# Estimating a lattice constant of electrostatics from two stand-ins for an interaction

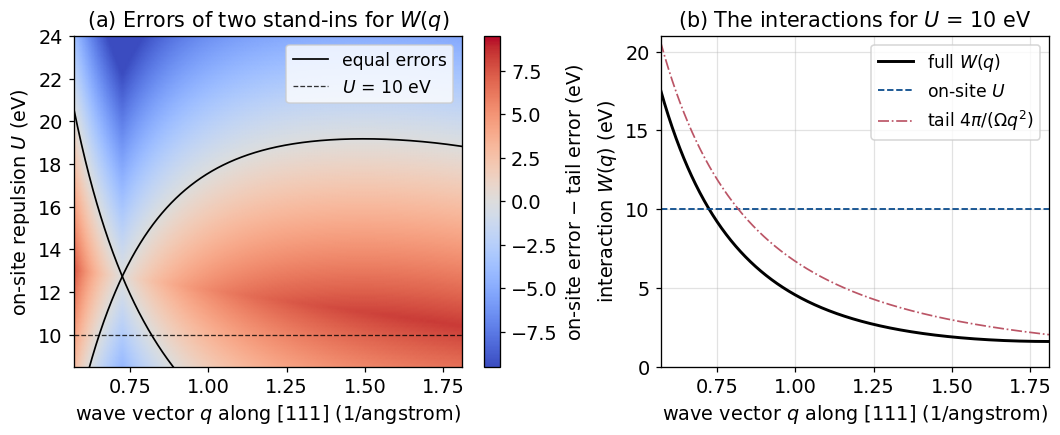

Put charges on a simple cubic lattice, spacing $a = 3$ Å, and let their size vary as a wave along [111]. The energy $W(q)$ couples such waves. It is a lattice sum: a repulsion $U$ within each site plus the bare Coulomb energy between sites. The parameters are round model values, not those of a particular metal.

Two shortcuts avoid the sum. One keeps only $U$; the other keeps only the long-range tail $4\pi/(\Omega q^2)$, with $\Omega=a^3$ and the Coulomb constant included. In panel (a), blue marks where the on-site shortcut has the smaller error, red where the tail does.

**The reading.** At the right edge of panel (b), the black curve has flattened at $1.6 \pm 0.2$ eV, while the dashed line stands at 10 eV. The sites therefore contribute

$$1.6 - 10 = -8.4 \pm 0.2\ \text{eV}$$

through their mutual interaction. This edge is almost exactly the zone corner, $q=\sqrt3\,\pi/a = 1.814$ Å⁻¹, where the wave changes sign from each site to its nearest neighbours. That is the charge pattern of rock salt. Dividing by the Coulomb energy of two unit charges one spacing apart, $14.4/3 = 4.80$ eV, gives

$$M = \frac{8.4 \pm 0.2}{4.80} = 1.75 \pm 0.04 .$$

This is the Madelung constant of rock salt, 1.748 in textbooks. The on-site shortcut discards precisely this energy.

**Where each shortcut wins.** Follow the dashed line across panel (a). The on-site shortcut wins only in the blue stretch between the two black curves. Inside it lies the place where black meets dashed in panel (b): there the attractive and repulsive contributions from other sites cancel, at a wavelength of nearly three lattice spacings. "On-site only" is thus best at an intermediate wavelength, not at the shortest one.

Towards long waves the tail wins for a lasting reason: both it and $W$ grow as $1/q^2$, while $U$ stays fixed. At the zone corner its success depends on $U$. The tail contains no $U$, yet $W$ rises one for one with it.

The same reading predicts when that success ends. The on-site error at the corner is 8.4 eV for any $U$. For large $U$, the tail falls short of $W$ by $U - 8.4\ \text{eV} - T$, where $T$ is the tail's height at the right edge of panel (b). The errors are equal when

$$U = 2(8.4\ \text{eV}) + T .$$

Read $T$, add it, and look for the result on the right edge of panel (a): the upper black curve should arrive there, within about 0.5 eV. Above that point, the on-site shortcut is the better one at the corner too, though it still misses by the full Madelung energy.